# Variance gain of survival weighting in sputter transport

**Conventions.** A planar target emits atoms into a gas. A parallel plane, unbounded sideways, counts those that arrive without a collision. Let $\theta$ be the angle between the flight direction and the target normal, and $\mu=\cos\theta$, with $0<\mu\le1$. The gas has number density $n(z)$, and the collision cross section $\sigma$ is the same for all emitted atoms. The optical depth along the normal is

$$t=\int_0^L n(z)\,\sigma\,dz .$$

Flight is straight up to the first collision, and a collided atom scores zero. Histories are independent. $V$ denotes the variance of one history's score, so the mean of $N$ histories has variance $V/N$. The exponential integrals are

$$E_k(t)=\int_1^\infty \frac{e^{-tu}}{u^k}\,du=\int_0^1\mu^{k-2}e^{-t/\mu}\,d\mu ,$$

where the second form follows from $u=1/\mu$.

## Problem 1. Survival at a fixed angle

Find the probability $w(\mu)$ that an atom emitted at $\mu$ reaches the plane without a collision.

**Solution.** A step $dz$ along the normal is a path $dz/\mu$. The survival probability $S$ therefore obeys

$$\frac{dS}{dz}=-\frac{n\sigma}{\mu}\,S,\qquad S(0)=1 .$$

Integration up to $z=L$ gives

$$w(\mu)=e^{-t/\mu}.$$

Equivalently, the optical path $s$ to the first collision has density $e^{-s}$, and the atom arrives if $s>t/\mu$.

## Problem 2. Mean for cosine emission

The emission probability per solid angle is $\cos\theta/\pi$. Find the density of $\mu$, a rule to sample it, and the collisionless fraction $P$.

**Solution.** The solid angle element is $d\mu\,d\varphi$. Integration over the azimuth gives the density

$$g(\mu)=2\mu ,\qquad \int_0^1 2\mu\,d\mu=1 .$$

The cumulative distribution is $\mu^2$. With $U$ uniform on $(0,1)$, the rule is $\mu=\sqrt U$. Averaging the survival probability gives

$$P(t)=\int_0^1 2\mu\,e^{-t/\mu}\,d\mu=2E_3(t).$$

## Problem 3. Reduction to $E_1$

Express $P$ through $E_1$, and expand it for small $t$ up to order $t^2$.

**Solution.** Integrate $E_{k+1}$ by parts, with $u^{-k-1}$ as the integrated factor:

$$k\,E_{k+1}(t)=e^{-t}-t\,E_k(t),\qquad k\ge1 .$$

Hence $E_2=e^{-t}-tE_1$ and $2E_3=e^{-t}-tE_2$, so that

$$P(t)=(1-t)e^{-t}+t^2E_1(t).$$

The known series $E_1(t)=-\gamma-\ln t+t+O(t^2)$, with Euler's constant $\gamma$, gives

$$P(t)=1-2t+t^2\Lambda+O(t^3),\qquad \Lambda=\tfrac32-\gamma-\ln t .$$

## Problem 4. Hit-or-miss histories

Each history samples $\mu$ and $s$. It scores $X=1$ if $s>t/\mu$, and $X=0$ otherwise. Find the mean and variance.

**Solution.** At fixed $\mu$ the mean of $X$ is $w(\mu)$. Averaging over $\mu$ gives $\langle X\rangle=P$. Since $X^2=X$, also $\langle X^2\rangle=P$, and

$$V_{\rm h}=P(1-P).$$

## Problem 5. Survival weighting

Each history now samples $\mu$ alone and scores $Y=w(\mu)=e^{-t/\mu}$. Show that the estimate is unbiased, and find its variance.

**Solution.** The mean is $\langle Y\rangle=\int_0^1 2\mu\,e^{-t/\mu}d\mu=P$, equal to that of hit-or-miss. Squaring the score doubles the exponent:

$$\langle Y^2\rangle=\int_0^1 2\mu\,e^{-2t/\mu}\,d\mu=2E_3(2t).$$

The variance is therefore

$$V_{\rm w}=2E_3(2t)-P^2=2E_3(2t)-4E_3(t)^2 .$$

## Problem 6. Sign and size of the gain

Prove $V_{\rm w}<V_{\rm h}$ for every $t>0$. Identify the noise that has been removed, and find a lower bound on the gain $G=V_{\rm h}/V_{\rm w}$.

**Solution.** Subtract the two variances. The terms $P^2$ cancel:

$$V_{\rm h}-V_{\rm w}=2E_3(t)-2E_3(2t)=\int_0^1 2\mu\,w(1-w)\,d\mu .$$

For $t>0$ and $0<\mu\le1$ we have $0<w<1$. The integrand is positive, which proves the inequality.

The integrand contains $w(1-w)$, the variance of $X$ at fixed $\mu$. The law of total variance thus reads

$$V_{\rm h}=\underbrace{\langle w(1-w)\rangle}_{\text{free-path noise}}+\underbrace{\langle w^2\rangle-\langle w\rangle^2}_{\text{angular noise}} .$$

Weighting removes the first term and leaves the second.

For the bound, note that $w<e^{-t}$ for $\mu<1$. Then $P<e^{-t}$ and $\langle w^2\rangle<e^{-t}P$, so $V_{\rm w}<P(e^{-t}-P)$. Also $V_{\rm w}>0$, because $w$ varies with $\mu$. It follows that

$$G>\frac{1-P}{e^{-t}-P}>1 .$$

## Problem 7. Thin and thick gas

Find the behaviour of $G$ for $t\to0$ and for $t\to\infty$.

**Solution.** *Thin gas.* Replacing $t$ by $2t$ in the expansion of Problem 3 gives

$$2E_3(2t)=1-4t+4t^2(\Lambda-\ln2)+O(t^3).$$

The square of $P$ is

$$P^2=1-4t+4t^2+2t^2\Lambda+O(t^3\ln(1/t)).$$

The constant and linear terms cancel in the difference:

$$V_{\rm w}=t^2\left[2\ln\frac1t-1-2\gamma-4\ln2\right]+O\!\left(t^3\ln\frac1t\right).$$

Hit-or-miss has $V_{\rm h}=2t+O(t^2\ln(1/t))$. To leading order,

$$G\simeq\frac{1}{t\ln(1/t)}\to\infty .$$

*Thick gas.* Put $u=1+s/t$ in the definition of $E_k$:

$$E_k(t)=\frac{e^{-t}}{t}\int_0^\infty\left(1+\frac st\right)^{-k}e^{-s}ds=\frac{e^{-t}}{t}\left[1-\frac kt+O(t^{-2})\right].$$

The remainder follows from $0\le(1+x)^{-k}-1+kx\le k(k+1)x^2/2$ for $x\ge0$. Hence

$$V_{\rm h}=\frac{2e^{-t}}{t}\left[1-\frac3t+O(t^{-2})\right],$$

$$V_{\rm w}=\frac{e^{-2t}}{t}\left[1-\frac{3}{2t}-\frac4t+O(t^{-2})\right],$$

where $-4/t$ comes from $P^2$. The ratio is

$$G=2e^{t}\left[1+\frac{5}{2t}+O(t^{-2})\right].$$

A relative standard error $\varepsilon$ needs $N=V/(\varepsilon P)^2$ histories. For thick gas this is

$$N_{\rm h}\simeq\frac{t\,e^{t}}{2\varepsilon^2},\qquad N_{\rm w}\simeq\frac{t}{4\varepsilon^2}.$$

The exponential growth with $t$ has become linear growth.

*Between the limits.* $G$ is continuous and diverges at both ends, so it has a minimum. Solving $dG/dt=0$ numerically between $t=1/10$ and $t=1$ gives $t$ = 0.337, where $G$ = 10.4.

The plot below shows the gain $G$ for the full flux with cosine emission against the optical depth $t$, together with the thick-gas expansion up to its $1/t$ correction. The gain rises on both sides of the marked minimum at $t$ = 0.337. The expansion lies well above the full result in thin gas and closes in on it as $t$ grows.

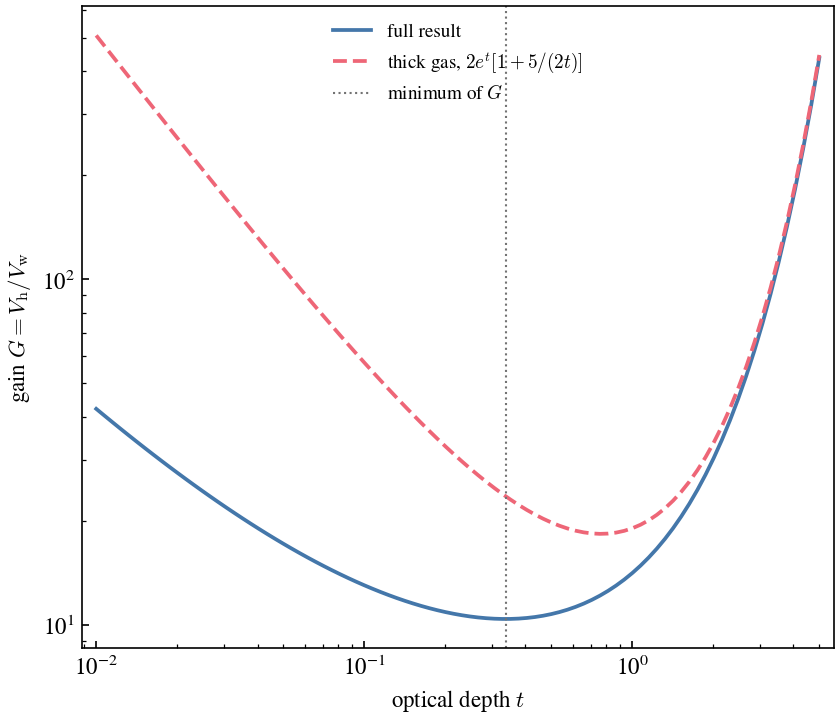

## Problem 8. Atoms inside a cone

Count the collisionless atoms with $\theta\le\theta_c$, that is $\mu\ge\mu_c=\cos\theta_c$, where $0<\mu_c<1$. Compare three estimators:

1. hit-or-miss in both path and angle;
2. the score $w$ if $\mu\ge\mu_c$, and zero otherwise;
3. $\mu$ sampled inside the cone alone, with score $(1-\mu_c^2)\,w$.

**Solution.** Define

$$Q(t)=\int_{\mu_c}^1 2\mu\,e^{-t/\mu}\,d\mu .$$

The missing part, from $0$ to $\mu_c$, is scaled by $\mu=\mu_c v$ and equals $2\mu_c^2E_3(t/\mu_c)$. Thus

$$Q(t)=2E_3(t)-2\mu_c^2\,E_3(t/\mu_c).$$

All three estimators have mean $Q(t)$. For the third, the density inside the cone is $2\mu/(1-\mu_c^2)$, sampled by $\mu^2=\mu_c^2+(1-\mu_c^2)U$. The factor in the score cancels the normalisation in the mean, and leaves one factor $1-\mu_c^2$ in the second moment. The variances are

$$V_1=Q(t)-Q(t)^2,$$

$$V_2=Q(2t)-Q(t)^2,$$

$$V_3=(1-\mu_c^2)\,Q(2t)-Q(t)^2 .$$

For $t>0$ the differences are positive:

$$V_1-V_2=\int_{\mu_c}^1 2\mu\,w(1-w)\,d\mu,\qquad V_2-V_3=\mu_c^2\,Q(2t).$$

As $t\to0$, $Q\to1-\mu_c^2$. Then $V_1$ and $V_2$ both tend to $\mu_c^2(1-\mu_c^2)$, while $V_3\to0$. Survival weighting alone leaves the random choice between inside and outside the cone. Sampling inside the cone removes that choice too.

## Problem 9. Copper through argon at $t$ = 0.5

Cu atoms leave a planar target with a cosine distribution and cross argon of optical depth $t$ = 0.5.

(a) Find a gas pressure that gives this depth over a gap $L$ = 50 mm at 300 K. Take an assumed, energy-independent cross section $\sigma$ = 0.2 nm², a uniform ideal gas, and gas atoms at rest.

(b) Find both variances, the gain, and the histories needed for a relative standard error of 1 %.

(c) Repeat the comparison for the cone $\theta_c=\pi/6$.

**Solution.** (a) With gas atoms at rest, the collision rate per path length is $n\sigma$. From $t=n\sigma L$ and $p=nk_BT$,

$$p=\frac{t\,k_BT}{\sigma L},$$

which gives $p$ = 0.207 Pa. This pressure belongs to the model with the assumed $\sigma$. Parts (b) and (c) need $t$ alone.

(b) The two moments are $P=2E_3(t)$ = 0.443 and $2E_3(2t)$ = 0.219. They give

| Quantity | Hit-or-miss | Survival weighting |
|---|---|---|
| mean score | 0.443 | 0.443 |
| second moment | 0.443 | 0.219 |
| variance per history | 0.247 | 0.0229 |
| histories needed | 1.26 × 10⁴ | 1170 |

The gain is

$$G=\frac{P(1-P)}{2E_3(2t)-P^2},$$

equal to 10.8. The bound of Problem 6 gives $G>$ 3.41, which is satisfied. Of the hit-or-miss variance, 0.224 is free-path noise, which weighting removes, and 0.0229 is angular noise, which stays.

The gain lies within a tenth of the minimum found in Problem 7. At a fixed target error, total computing cost is the number of histories times the cost of one. Weighting therefore lowers the total cost as long as one weighted history costs less than 10.8 times one hit-or-miss history.

(c) Here $\mu_c^2=3/4$, and the collisionless fraction inside the cone is $Q(t)$ = 0.146. The variances are

| Estimator | Variance per history | Gain over hit-or-miss |
|---|---|---|
| 1. hit-or-miss | 0.125 | 1 |
| 2. weighted path, sampled angle | 0.0643 | 1.94 |
| 3. weighted path, angle sampled inside the cone | 1.06 × 10⁻⁵ | 1.18 × 10⁴ |

For the cone, path weighting alone gains less than it does for the full flux, because the angular selection dominates the remaining variance. With the angle sampled inside the cone, the remaining noise is the spread of $e^{-t/\mu}$ between $\mu_c$ and $1$.